## Appendix: The independent-site assumption in the Temkin isotherm

**Conventions.** Water vapour at partial pressure $p$ is in equilibrium with a surface at temperature $T$. Each site holds at most one molecule. The binding energy $E$ is positive, and the site energies are spread uniformly from $E_1$ to $E_2$, with $\Delta=E_2-E_1>0$. All sites share one prefactor, so the Langmuir constant is $b(E)=b_1e^{(E-E_1)/kT}$, with $b_2=b(E_2)$.

### Where the assumption enters

If no molecule feels its neighbours, the statistical weight of a configuration is a product of one factor per site. A site of energy $E$ is then occupied with probability

$$f(E)=\frac{b(E)\,p}{1+b(E)\,p},\qquad \frac{df}{dE}=\frac{f(1-f)}{kT}.$$

Averaging $f$ over the uniform spread, with $dE=kT\,db/b$, gives

$$\theta_0=\frac1\Delta\int_{E_1}^{E_2}f\,dE=\frac{kT}{\Delta}\ln\frac{1+b_2p}{1+b_1p}.$$

For $b_1p\ll1\ll b_2p$ this becomes the Temkin form $\theta_0\simeq(kT/\Delta)\ln(b_2p)$. Independence was used in the first step, where $f$ was written without reference to the occupation of other sites.

### The first correction

Let each site have $z$ neighbours, and let each pair of occupied neighbours add an energy $\varepsilon$, negative for attraction. With occupation numbers $n_i=0$ or $1$, a configuration has the weight

$$\prod_i(b_ip)^{n_i}\,\exp\Big(-\frac{\varepsilon}{kT}\sum_{\langle jk\rangle}n_jn_k\Big).$$

Differentiating the mean occupation at $\varepsilon=0$ gives

$$\frac{\partial\langle n_i\rangle}{\partial\varepsilon}\Big|_0=-\frac1{kT}\sum_{\langle jk\rangle}\big[\langle n_in_jn_k\rangle_0-\langle n_i\rangle_0\langle n_jn_k\rangle_0\big].$$

Pairs that do not contain site $i$ cancel, because the sites are independent at $\varepsilon=0$. For a pair $ij$, $n_i^2=n_i$ turns the bracket into $f_i(1-f_i)f_j$. Hence

$$\langle n_i\rangle=f_i-\frac{\varepsilon}{kT}f_i(1-f_i)\sum_{j\,\text{next to}\,i}f_j+O(\varepsilon^2).$$

Now take the energies of different sites to be statistically independent. Each neighbour then contributes the average $\theta_0$, and the derivative of $f$ above supplies the remaining average:

$$\frac1\Delta\int_{E_1}^{E_2}f(1-f)\,dE=\frac{kT}{\Delta}(f_2-f_1),\qquad f_{1,2}=\frac{b_{1,2}\,p}{1+b_{1,2}\,p}.$$

With $w=z\varepsilon$, the first correction to the coverage is

$$\boxed{\;\delta\theta=-\frac{w}{\Delta}\,\theta_0\,(f_2-f_1)\;}$$

In the Temkin range $f_2-f_1\simeq1$, so the relative correction is $-w/\Delta$. The thermal energy has cancelled: the interaction is measured against the energy spread.

### A mean-field continuation

Replacing the occupation of every neighbour by the mean coverage $\theta$ changes each binding energy to $E-w\theta$. The isotherm becomes

$$\theta=\frac{kT}{\Delta}\ln\frac{1+b_2p\,e^{-w\theta/kT}}{1+b_1p\,e^{-w\theta/kT}},$$

whose expansion to first order in $w$ reproduces $\delta\theta$. If $b_1p\,e^{-w\theta/kT}\ll1\ll b_2p\,e^{-w\theta/kT}$ and $w>-\Delta$, it reduces to

$$\theta\simeq\frac{kT}{\Delta+w}\ln(b_2p).$$

The coverage remains logarithmic in pressure, with $\Delta+w$ in place of $\Delta$. A slope fitted in this range therefore yields the sum $\Delta+w$ and cannot separate the two energies.

### Size for a viewport model

Consider a model of water on a borosilicate glass viewport of a wafer-deposition chamber at 295 K. The assumed parameters are $\Delta=$ 0.4 eV, $b_1=$ 10 Pa$^{-1}$, $z=$ 4 and an attraction of 10 meV per occupied pair. They give $w=$ −40 meV and $b_2=$ 6.82 × 10⁷ Pa$^{-1}$.

| $p$ (Pa) | $\theta_0$ | $\delta\theta$ | $\delta\theta/\theta_0$ (%) | Mean-field $\theta$ |
|---|---|---|---|---|
| 10⁻⁶ | 0.269 | 0.0265 | 9.86 | 0.299 |
| 10⁻⁵ | 0.415 | 0.0414 | 9.98 | 0.461 |
| 10⁻⁴ | 0.561 | 0.0560 | 9.99 | 0.623 |

The attraction raises the coverage by about a tenth at all three pressures. At the middle pressure, the mean-field solution exceeds $\theta_0+\delta\theta$ by 0.0046.

The same interaction has a larger relative effect on pressure. At fixed coverage, the mean-field isotherm multiplies the independent-site pressure by $e^{w\theta/kT}$. For $\theta=$ 0.415, the equilibrium pressure falls from 10⁻⁵ Pa to 5.21 × 10⁻⁶ Pa, a factor of 0.521. These values belong to the model with its assumed parameters.

How does the attraction change the isotherm between a nearly empty and a nearly full surface? The coverage is plotted against pressure for independent sites, with the first correction and in mean field, at $T=$ 295 K with $\Delta=$ 0.4 eV, $b_1=$ 10 Pa$^{-1}$ and $w=$ −40 meV. The attraction steepens the logarithmic rise, so that a given coverage is reached at a lower pressure, and the first correction stays close to the mean-field curve.

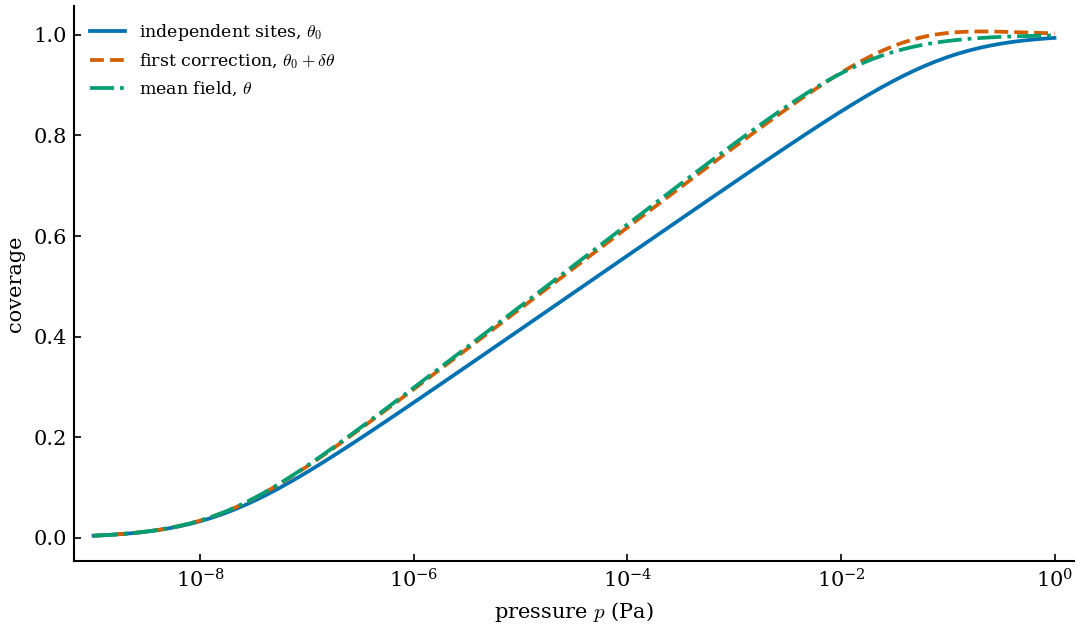

